Oxygen diffusivity from the decay of dichroism in germanium

LECTURER: Here is your problem. Oxygen-doped germanium crystals were held hot under uniaxial stress along [111] and cooled under load, which left the oxygen unevenly shared among the four bond directions. The load was then removed and the crystals were annealed. After each anneal they were cooled until the oxygen stopped hopping, and an oxygen absorption band was measured with light travelling along [1 1 −2]. The reading A is the absorption coefficient for polarisation along [111] minus that for polarisation along [1 −1 0].

The readings were made for this exercise and rounded as data are. There is one crystal per temperature, read at annealing times 0, Δ and 2Δ:

T = 553 K, Δ = 600 s: A₀ = 0.815, A₁ = 0.467, A₂ = 0.273 cm⁻¹
T = 568 K, Δ = 200 s: A₀ = 0.792, A₁ = 0.450, A₂ = 0.252 cm⁻¹
T = 583 K, Δ = 60 s: A₀ = 0.807, A₁ = 0.484, A₂ = 0.283 cm⁻¹

Each reading has an independent standard error s = 0.005 cm⁻¹. Find the oxygen diffusivity D at 573 K, its activation energy E and its prefactor D₀, each with its error.

STUDENT: Nothing in that table is a distance. How can it yield a diffusivity?

LECTURER: The distance comes from the lattice, once we have a model of the hop. Take these premises. Oxygen sits at the centre of a bond in the diamond lattice. It hops at an equal rate w to each of the six bonds that share an atom with its own. The oxygen atoms are dilute and independent, no stress acts during the anneal, and hops during heating and cooling are left out. The cubic lattice parameter is assumed to be a = 0.57 nm, so the diffusivities we find belong to this model crystal.

STUDENT: Then an atom leaves its bond at the total rate 6w. Why shouldn't the dichroism decay at 6w?

LECTURER: Because you must also count arrivals. Let n₁ be the number of oxygen atoms on [111] bonds and N the total number. At each end of a bond there are three other bonds, one in each of the other three directions. With two ends, the rate from one direction to any other given direction is 2w. So

dn₁/dt = −6w n₁ + 2w(N − n₁) = −8w(n₁ − N/4).

The arrivals shrink when n₁ is above its equilibrium share, and that adds 2w to the decay rate.

STUDENT: That describes n₁. The spectrometer measures a difference of absorptions.

LECTURER: Add one premise: the transition dipole lies along the bond, so an atom absorbs in proportion to cos²θ, where θ is the angle between polarisation and bond. Stress along [111] treats the other three directions alike, so each holds (N − n₁)/3 atoms.

For polarisation along [111], cos²θ is 1 for the [111] bonds and 1/9 for the others. For polarisation along [1 −1 0], it is 0 for the [111] bonds and 2/3, 2/3 and 0 for the other three. With a constant K,

A = K[n₁ + (N − n₁)/9 − 4(N − n₁)/9] = (4/3)K(n₁ − N/4).

The reading is proportional to the excess on [111], so

A(t) = A₀ exp(−t/τ), with 1/τ = 8w.

STUDENT: Fine, that gives w. For diffusion I want the hop length. Is it the bond length?

LECTURER: No, it is the distance between the centres of two adjacent bonds. Put their common atom at the origin. Two bond centres are then at (a/8)(1, 1, 1) and (a/8)(1, −1, −1). They differ by (a/4)(0, 1, 1), so the squared hop length is

d² = 2a²/16 = a²/8.

STUDENT: You're about to multiply the number of hops by d². But after a hop the atom may hop straight back. Doesn't that correlate the steps?

LECTURER: Look at the six hop vectors from one bond centre. The three at one end are the negatives of the three at the other end, and all six have the same rate. The next hop therefore has zero mean, whatever the atom did before. In the mean square displacement the cross terms between different hops vanish, and

⟨r²⟩ = 6wt · d².

Setting this equal to 6Dt gives

D = w d² = a²w/8 = a²/(64τ).

STUDENT: I'd trust that more if it came out without any argument about memory.

LECTURER: Then follow a concentration wave with wave number q along [100]. Give all four bond directions the same amplitude. From any bond, two of the six hops leave the x coordinate unchanged, two change it by +a/4 and two by −a/4. The wave therefore decays at the rate

6w − 2w − 4w cos(qa/4) = 4w[1 − cos(qa/4)].

For small q this becomes q²a²w/8. Diffusion makes the same wave decay at Dq², so D = a²w/8 again. Cubic symmetry makes D the same in every direction.

STUDENT: Now the data. I'd take logarithms and fit a straight line at each temperature.

LECTURER: Do that with equal weights. For times 0, Δ and 2Δ, the slope of the least-squares line is the last value minus the first, divided by 2Δ. So

1/τ = ln(A₀/A₂)/(2Δ).

STUDENT: Then the middle reading does nothing!

LECTURER: It drops out of this slope, which leaves it free to test the exponential. If the decay has a single rate, C = ln(A₀A₂/A₁²) is zero. To first order in the reading errors, its standard error is s√(1/A₀² + 4/A₁² + 1/A₂²). We get

553 K: C = 0.020, standard error 0.029
568 K: C = −0.015, standard error 0.030
583 K: C = −0.025, standard error 0.028

Each C is smaller in magnitude than its standard error, so the readings are consistent with a single exponential.

STUDENT: And the error of τ itself?

LECTURER: Differentiate the logarithm. A change δA₀ shifts ln(A₀/A₂) by δA₀/A₀, and a change δA₂ shifts it by −δA₂/A₂. Since the two errors are independent, their squares add. The relative standard error of 1/τ is

v = s√(1/A₀² + 1/A₂²)/ln(A₀/A₂).

To first order this is also the relative error of τ, of w and, at fixed a, of D. The results are

553 K: τ = 1097 s, w = 1.14 × 10⁻⁴ s⁻¹, D = 4.63 × 10⁻²⁰ cm²/s, v = 1.8 percent
568 K: τ = 349.3 s, w = 3.58 × 10⁻⁴ s⁻¹, D = 1.45 × 10⁻¹⁹ cm²/s, v = 1.8 percent
583 K: τ = 114.5 s, w = 0.00109 s⁻¹, D = 4.43 × 10⁻¹⁹ cm²/s, v = 1.8 percent

STUDENT: Couldn't we have annealed longer? A larger logarithm in the denominator should help.

LECTURER: The denominator grows, but A₂ shrinks and its logarithm gets noisier. Write x = 2Δ/τ. Then A₂ = A₀e⁻ˣ and

v = (s/A₀) √(1 + e²ˣ)/x.

Setting the derivative with respect to x to zero gives x = 1 + e⁻²ˣ. The left side rises with x and the right side falls, so there is one solution, x = 1.11. Our three runs have x = 1.09, 1.15 and 1.05, each within a tenth of the optimum.

STUDENT: So three diffusivities. To get the activation energy I'd use D = D₀ exp(−E/kT), with k the Boltzmann constant.

LECTURER: That is the next premise, with E and D₀ constant over our temperature range. Let β = 1/(kT), and let L be the natural logarithm of D in cm²/s. The model is the line L = ln D₀ − Eβ, with D₀ also in cm²/s. Give each point the weight g = 1/v², because v is the standard error of L. Define

G = Σg, β̄ = Σgβ/G, L̄ = ΣgL/G, S = Σg(β − β̄)².

Measuring β from its weighted mean makes the cross term in the least-squares sum vanish, because Σg(β − β̄) = 0. Minimising then gives

E = −Σg(β − β̄)L/S,
L(β) = L̄ − E(β − β̄).

STUDENT: With the errors of L̄ and E tangled together?

LECTURER: Untangled, by the same choice of origin. Both quantities are linear in the L values. The variance of L̄ is 1/G and that of E is 1/S. Their covariance is −Σg(β − β̄)/(GS), which is zero. Hence the fitted line has the variance

var L(β) = 1/G + (β − β̄)²/S.

Use β at 573 K for the diffusivity there, and β = 0 for ln D₀. The fit gives

E = 2.09 eV, standard error 0.023 eV
D(573 K) = 2.13 × 10⁻¹⁹ cm²/s, standard error 1.1 percent
D₀ = 0.54 cm²/s, uncertain by a factor 1.6 either way

STUDENT: Does the line pass through three points honestly, or did we force it?

LECTURER: Three points and two parameters leave one degree of freedom. The weighted sum of squared residuals is χ² = 0.47. If the line is right and the standard errors are right, its expected value is 1. Ours is below that, so the scatter gives no reason to reject the line.

The diffusivity D is plotted on a logarithmic scale against 1/(kT), for the three crystals and for the weighted fit, with a fixed at 0.57 nm. The three points lie close to the straight line, and the marked temperature of 573 K falls between those of two measured points, so D there is an interpolation.

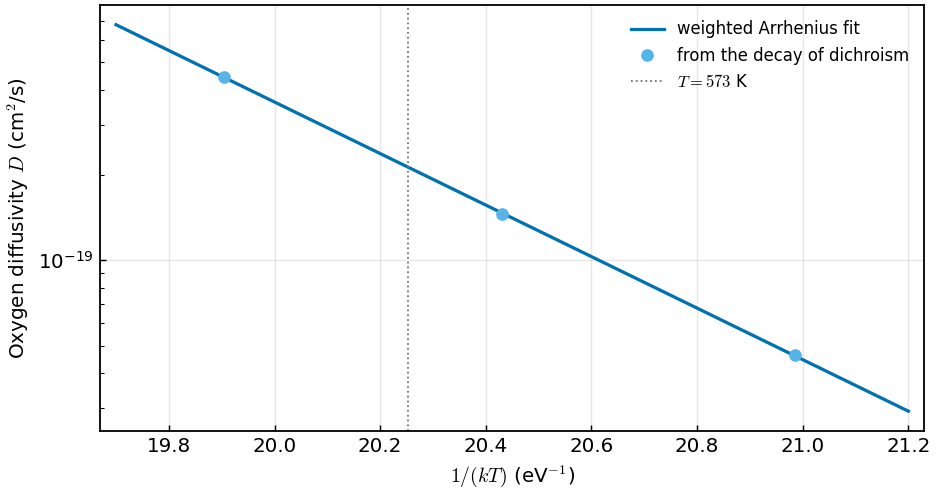

STUDENT: I still object. You know D at 573 K to about a percent, yet D₀ is far less certain. If I put D₀ and E back into the formula, how can the error shrink again?

LECTURER: Because the errors of ln D₀ and E move together. From ln D₀ = L̄ + Eβ̄, their covariance is β̄/S, and here their correlation coefficient is 0.99976. A steeper line has a higher intercept, while its value near the measured temperatures hardly moves. If you treated the two errors as independent, you would assign ln D at 573 K a standard error of 0.67. The correct value is 0.011.

STUDENT: So when I report D₀ and E, I should report the covariance too.

LECTURER: Yes, or report E together with D at a temperature near the weighted mean.

STUDENT: What about errors that all the readings share? Suppose the thermometer is off.

LECTURER: Let the true temperature be T + δ whenever the thermometer shows T. You then plot ln D₀ − E/[k(T + δ)] against 1/(kT). To first order in δ, the tangent at T gives these shifts, reported minus true:

in ln D: +Eδ/(kT²)
in E: −2Eδ/T
in ln D₀: −Eδ/(kT²)

For an assumed offset δ = 1 K and T = 573 K, the shift in ln D is +0.074, in E it is −0.0073 eV, and in ln D₀ it is −0.074.

STUDENT: One kelvin does more to D than all the noise in the spectrometer?

LECTURER: For D at 573 K, yes: 0.074 against 0.011. For E the order is reversed, because a common offset moves all three points nearly together.

STUDENT: And the lattice parameter? You assumed it.

LECTURER: D is proportional to a², so a relative error in a enters D and D₀ twice. For an assumed uncertainty of 0.005 nm in a, that is 1.8 percent. It lies between the reading error and the thermometer shift in D at 573 K. The activation energy doesn't change, because a common factor in D leaves the slope of ln D alone.

STUDENT: One last thing bothers me. How far does an oxygen atom travel while the dichroism falls by a factor e?

LECTURER: During τ it makes 6wτ = 3/4 of a hop on average. Its root-mean-square displacement is √(6Dτ) = √(3/32) a, which is 0.175 nm in our model.

STUDENT: Less than one hop per atom, and you call that a diffusion measurement?

LECTURER: It measures the hop rate, and the model supplies the rest. The step from w to D uses the equal rates of the six hops, the bond-centre geometry and the assumed lattice parameter.

STUDENT: Then let me try a prediction that doesn't need a. How long must I anneal at an indicated 573 K to bring the dichroism down to a hundredth of its starting value?

LECTURER: Go ahead.

STUDENT: The fitted D gives τ = a²/(64D) = 238.1 s. The a² cancels the a² that I put in earlier. The time is τ ln 100 = 1096 s, and the reading errors leave it uncertain by 1.1 percent. If I use the same thermometer with the same offset, the offset doesn't matter either, since the fit already links the indicated temperature to the measured rate.

LECTURER: Correct. The annealing time follows from the decay data and the Arrhenius line. The diffusivity needs the hop geometry, the lattice parameter and the true temperature as well.